APPENDIX. SCALING OF VIBRATIONAL TRANSITION PROBABILITIES FOR ANHARMONIC MOLECULES

Conventions. Two identical diatomic molecules A and B collide along the line of centres. Their centres of mass are a distance R apart, their reduced mass is μ, and the interaction is the exponential repulsion

V = V₀ exp{−α[R − λ(q_A + q_B)]},

where q_A and q_B are the vibrational displacements and λ is a dimensionless constant. The vibrational energy, counted from the ground level, is

E_v = E₁v − εv(v − 1),

with the ratio η = ε/E₁. P(v+1→v) is the probability per collision that a molecule loses one quantum to translation (VT). Q(v+1→v, w→w+1) is the probability per collision that one molecule passes a quantum to the other (VV). P₁₀ stands for P(1→0), and Q₁₀ for Q(1→0, 0→1). T is the gas temperature and k the Boltzmann constant.

Premises. Translation follows a classical trajectory. Each transition amplitude is of first order in the coupling term that carries it. Anharmonicity enters through the level energies, while the matrix elements of q are those of a harmonic oscillator. Rotation is left out.

PROBLEM 1. ENERGY RELEASE AND MATRIX ELEMENTS

Find the energy released in the VT step v+1→v and in the VV step (v+1→v, w→w+1). Relate ε to the spectroscopic anharmonicity, and find how the squared matrix elements depend on v and w.

Solution. The spacing of neighbouring levels is

E_{v+1} − E_v = E₁ − ε[(v+1)v − v(v−1)] = E₁ − 2εv.

This is the energy released in the VT step. In the VV step one molecule gives up E₁ − 2εv and the other takes E₁ − 2εw, so the release is

(E₁ − 2εv) − (E₁ − 2εw) = 2ε(w − v).

The VV step is exothermic for w > v and resonant for w = v.

In spectroscopic notation the levels are hc[ωₑ(v+½) − ωₑxₑ(v+½)²]. Subtract the value at v = 0 and use v² + v = v(v−1) + 2v. This gives

E_v = hc(ωₑ − 2ωₑxₑ)v − hcωₑxₑ v(v−1),

hence E₁ = hc(ωₑ − 2ωₑxₑ) and ε = hcωₑxₑ.

Expanding the repulsion in the displacements gives the term αλq_A V(R), which changes the state of A alone, and the term α²λ²q_A q_B V(R), which changes both molecules by one quantum. For a harmonic oscillator |⟨v|q|v+1⟩|² is proportional to v+1. The squared couplings are therefore proportional to

v+1 for VT, and (v+1)(w+1) for VV.

Both terms have the time dependence of V(R(t)).

PROBLEM 2. THE FOURIER INTEGRAL OF THE COLLISION

A collision with initial relative speed u follows the trajectory of the potential V₀exp(−αR). Find V(t) and the integral J(ω) = ∫V(t) e^{iωt} dt over all times.

Solution. Put the turning point at t = 0. Energy conservation reads

μ(dR/dt)²/2 + V = μu²/2.

The potential obeys dV/dt = −αV dR/dt. Both equations are satisfied by

dR/dt = u tanh(αut/2), V(t) = (μu²/2) sech²(αut/2).

With τ = αut/2 and κ = 2ω/(αu), the integral needed is I(κ) = ∫sech²τ e^{iκτ} dτ. Take κ > 0 and close the contour along the line Im τ = π. There sech² has the same values as on the real axis, and the exponential carries the extra factor e^{−πκ}. The enclosed double pole at τ = iπ/2 has the residue −iκe^{−πκ/2}, so

(1 − e^{−πκ}) I = 2πκ e^{−πκ/2}, I = πκ/sinh(πκ/2).

Restoring the factors (μu²/2) and dt = 2dτ/(αu) gives

J(ω) = 2πμω / [α² sinh(πω/(αu))].

J is even in ω, so its size depends on the magnitude of the energy mismatch ħω. The transition probability at speed u is proportional to the squared matrix element times J².

PROBLEM 3. THE THERMAL AVERAGE

Average J² over collisions in a gas at temperature T. Find the limits of small and large mismatch.

Solution. The flux of collisions with line-of-centres speed u is proportional to u exp(−μu²/2kT) du. With s = μu²/(2kT) the normalised weight is e^{−s} ds. Define

γ = (πω/α) √(μ/2kT).

Then πω/(αu) = γ/√s, and the average is

⟨J²⟩ = (8μkT/α²) F(γ), F(γ) = γ² ∫₀^∞ e^{−s} / sinh²(γ/√s) ds.

Small mismatch. For γ → 0 the factor γ²/sinh²(γ/√s) tends to s from below. The integral tends to ∫₀^∞ s e^{−s} ds = 1, so F(0) = 1.

Large mismatch. For large γ the replacement 1/sinh²z → 4e^{−2z} gives

F(γ) → 4γ² ∫₀^∞ exp(−2γ/√s − s) ds.

The function 2γ/√s + s has its minimum at s* = γ^{2/3}. Its value there is 3γ^{2/3}, and its second derivative is (3/2)γ^{−2/3}. Laplace's method then yields

F(γ) → 8 √(π/3) γ^{7/3} exp(−3γ^{2/3}).

The energy s*kT is the line-of-centres energy at which the integrand peaks: it balances the scarcity of fast collisions against the small Fourier component of slow ones.

PROBLEM 4. VT SCALING

Let γ now denote the value for the transition 1→0,

γ = (πE₁/(ħα)) √(μ/2kT).

Assign the average of Problem 3 to the exothermic direction v+1→v. Find P(v+1→v)/P₁₀ for large γ.

Solution. The transition v+1→v has ħω = E₁ − 2εv, so its parameter is γ_v = γ(1 − 2ηv). The prefactor 8μkT/α² is the same for all v. Therefore

P(v+1→v)/P₁₀ = (v+1) F(γ_v)/F(γ).

With the large-γ form of F,

ln[F(γ_v)/F(γ)] = (7/3) ln(1 − 2ηv) + 3γ^{2/3}[1 − (1 − 2ηv)^{2/3}].

Expansion in ηv gives

ln[F(γ_v)/F(γ)] = 4γ^{2/3}ηv − (14/3)ηv + [(4/3)γ^{2/3} − 14/3](ηv)² + …

Let γ grow at fixed v and fixed product γ^{2/3}η. Then η falls as γ^{−2/3}, and every term but the first vanishes. The result is

P(v+1→v) = (v+1) P₁₀ exp(δ_VT v), δ_VT = 4γ^{2/3} ε/E₁.

The exponent is positive because higher levels lie closer together. A smaller quantum has a larger Fourier component in the same collision.

At finite γ the slope of the logarithm at v = 0 is 4η(γ^{2/3} − 7/6), where the term 7/6 comes from the power γ^{7/3} in F.

PROBLEM 5. VV SCALING

Assign the average of Problem 3 to the exothermic direction w ≥ v and find Q(v+1→v, w→w+1)/Q₁₀. Replace F by the interpolation

G(γ) = ½ e^{−2γ/3} (3 − e^{−2γ/3}),

and compare G with F at several arguments.

Solution. The mismatch is ħω = 2ε|v−w|. The adiabaticity parameter of the exchange is therefore

γ_VV = (2πε|v−w|/(ħα)) √(μ/2kT) = 2ηγ|v−w|.

The reference exchange (1→0, 0→1) is resonant and has F(0) = 1. Hence

Q(v+1→v, w→w+1)/Q₁₀ = (v+1)(w+1) F(γ_VV).

The interpolation also has G(0) = 1. The two functions compare as follows.

Argument 1/2: F = 0.928, G = 0.818
Argument 1: F = 0.772, G = 0.638
Argument 2: F = 0.450, G = 0.361
Argument 4: F = 0.118, G = 0.102
Argument 8: F = 0.00667, G = 0.00723

The largest relative deviation of G from F at these five arguments is 20 percent.

In G the exponent is 2γ_VV/3 = δ_VV|v−w|, with

δ_VV = (4πε/(3ħα)) √(μ/2kT) = (4/3)γη.

The exothermic VV probability becomes

Q(v+1→v, w→w+1) = (v+1)(w+1) Q₁₀ exp(−δ_VV|v−w|) [3/2 − ½exp(−δ_VV|v−w|)].

Two consequences follow. The VV probability loses its resonance as the levels v and w move apart, while the VT probability gains with v. The two exponents have the ratio

δ_VT/δ_VV = 3γ^{−1/3},

so they are equal at γ = 3³, and δ_VV is the larger one beyond that value.

PROBLEM 6. DETAILED BALANCE AND THE CHOICE OF DIRECTION

A classical trajectory with one speed u gives the same probability for a transition and its reverse. Thermal equilibrium requires a ratio exp(W/kT) between the exothermic and the endothermic probability, where W is the energy released. Compare two assignments that meet this requirement:

A. The trajectory average is the exothermic probability.
B. The trajectory average is the geometric mean of the two probabilities.

Solution. In assignment A the formulas of Problems 4 and 5 stand as they are. The reverse probabilities follow by multiplication with the Boltzmann factor:

P(v→v+1) = P(v+1→v) exp[−(E₁ − 2εv)/kT],
Q(v→v+1, w+1→w) = Q(v+1→v, w→w+1) exp[−2ε(w−v)/kT] for w ≥ v.

In assignment B the exothermic probability is the trajectory average times exp(W/2kT), and the endothermic one is the average times exp(−W/2kT). Their ratio is exp(W/kT), as required.

For VT, W falls from E₁ at v = 0 to E₁ − 2εv. Relative to the transition 1→0, the additional factor is exp(−εv/kT). Assignment B therefore gives

P(v+1→v) = (v+1) P₁₀ exp[(δ_VT − ε/kT)v].

For VV, W = 2ε(w−v), and the reference exchange has W = 0. The formula of Problem 5 is multiplied by

exp[ε(w−v)/kT].

With this factor it holds for either sign of w−v.

Detailed balance alone does not select A or B. Both share the trajectory exponents δ_VT and δ_VV, and they differ by one power of exp(ε/kT) per level. A probability quoted with these exponents is complete once the assignment is named.

PROBLEM 7. EXPONENTS FOR A MODEL OF H₂ IN A LOW-PRESSURE DISCHARGE

A model of H₂ has the atomic mass 1.008 amu and ε/hc = 121 cm⁻¹. The gas temperature in the discharge is 400 K. The vibrational quantum E₁/hc = 4000 cm⁻¹ and the repulsion parameter α = 40 nm⁻¹ are assumed. Evaluate the exponents and the relative probabilities for the lowest levels.

Solution. The reduced mass of two identical molecules is half the molecular mass, which here equals the mass of one atom. The parameters are

η = 0.0302, γ = 23.0, ε/kT = 0.435.

The trajectory exponents are

δ_VT = 4γ^{2/3}η = 0.980,
δ_VV = (4/3)γη = 0.929.

Their ratio is 1.05, in agreement with 3γ^{−1/3}. The VT slope in assignment B is δ_VT − ε/kT = 0.544.

The terms dropped in Problem 4 can be evaluated for this model. The slope at v = 0 with the power of γ retained is 0.838, against δ_VT = 0.980. At v = 3 the exponent 3γ^{2/3}[1 − (1−2ηv)^{2/3}] before expansion is 3.04, against the linear value 3δ_VT = 2.94.

Relative VT probabilities P(v+1→v)/P₁₀:

v = 1: A gives 5.33, B gives 3.45
v = 2: A gives 21.3, B gives 8.91
v = 3: A gives 75.6, B gives 20.5

Relative VV probabilities Q(1→0, w→w+1)/Q₁₀:

w = 1: A gives 1.03, B gives 1.59
w = 2: A gives 0.665, B gives 1.59
w = 3: A gives 0.362, B gives 1.34

A harmonic molecule would have the VT values 2, 3, 4 and the same VV values 2, 3, 4. The departures from these integers are the effect of ε.

PROBLEM 8. WHERE VT LOSS OVERTAKES VV SUPPLY

The discharge of Problem 7 runs at a pressure of 20 Pa. The model has the assumed collision cross-section 0.3 nm², the assumed probabilities P₁₀ = 10⁻⁶ and Q₁₀ = 10⁻³, and an assumed fraction f = 0.05 of molecules in v = 1. The same P₁₀ and Q₁₀ are used in both assignments. Find the collision rates, and the level w at which VT loss from w+1 equals the supply of quanta to w by molecules in v = 1.

Solution. For an ideal gas of density p/kT the collision frequency of one molecule is

Z = (p/kT) σ √(8kT/(πμ)) = 3.15 × 10⁶ s⁻¹.

The transition 1→0 then has the VT rate ZP₁₀ = 3.15 s⁻¹. Resonant exchange has the rate coefficient per partner fraction ZQ₁₀ = 3150 s⁻¹.

A molecule in w is lifted to w+1 at the rate ZfQ(1→0, w→w+1). A molecule in w+1 drops to w by VT at the rate ZP(w+1→w). Both expressions contain Z and the factor w+1, which cancel. With Y = exp(−δ_VV w), the condition of equal rates in assignment A is

f Q₁₀ Y(3 − Y)/2 = P₁₀ exp(δ_VT w).

At w = 0 the left side is larger, since fQ₁₀ > P₁₀ for the assumed values. The left side falls with w and the right side rises, so there is one crossing. Treating w as continuous, it lies at

w = 2.24 in assignment A.

In assignment B the left side gains the factor exp(εw/kT), and the exponent on the right becomes (δ_VT − ε/kT)w. The logarithm of the ratio of supply to loss then has the derivative

2ε/kT − δ_VT − δ_VV(3 − 2Y)/(3 − Y).

For 0 < Y ≤ 1 the last fraction is at least ½. With the exponents of Problem 7 the sum 2ε/kT − δ_VT − δ_VV/2 equals −0.574. It is negative, so the crossing is again unique:

w = 4.15 in assignment B.

Both crossings lie at arguments γ_VV = 2ηγw within the range compared in Problem 5: 3.12 for A and 5.79 for B.

For levels below the crossing, pumping by molecules in v = 1 is faster than VT loss in this model. Above it, VT loss is faster. The pressure multiplies both binary rates equally and leaves the crossing unchanged. The crossing moves up when f or Q₁₀ grows and down when P₁₀ grows.

From a common value of 50 at w = 0, the ratio of VV supply to VT loss falls with w in both assignments, more steeply in A, which therefore reaches equal rates at a lower level than B. The curves show ZfQ(1→0, w→w+1) divided by ZP(w+1→w) for the H₂ model at T = 400 K, with f = 0.05, P₁₀ = 10⁻⁶ and Q₁₀ = 10⁻³ held fixed.

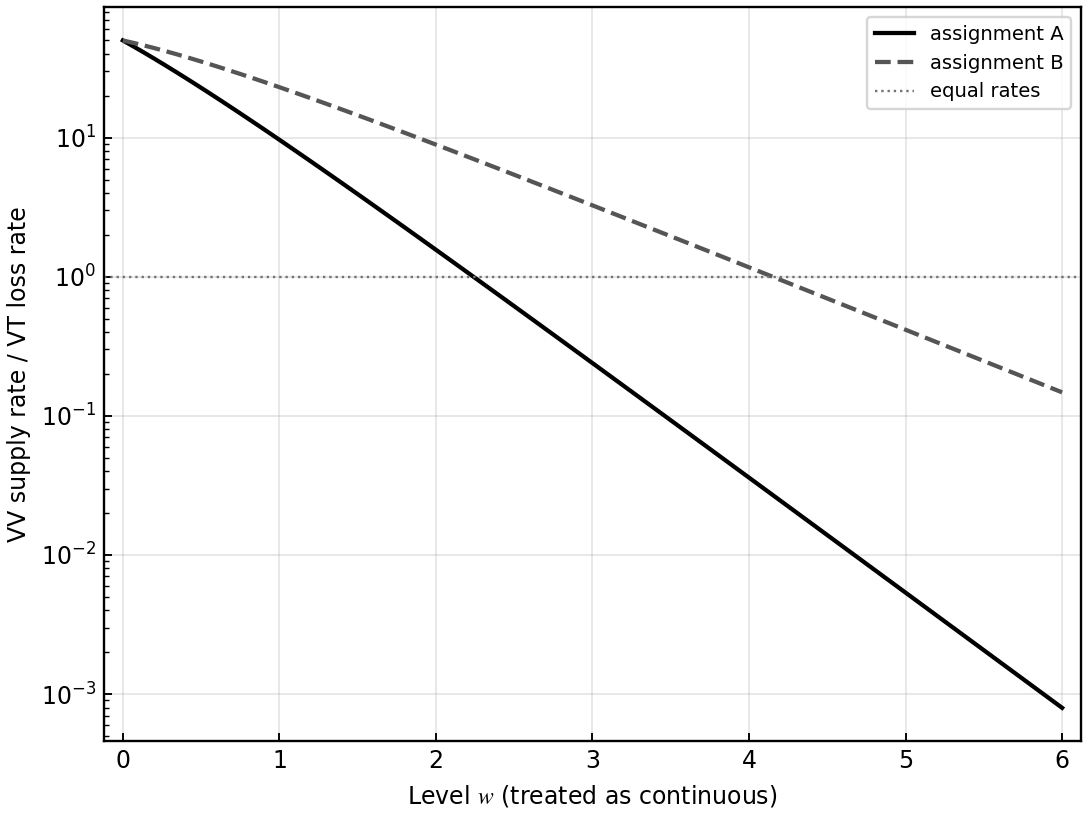

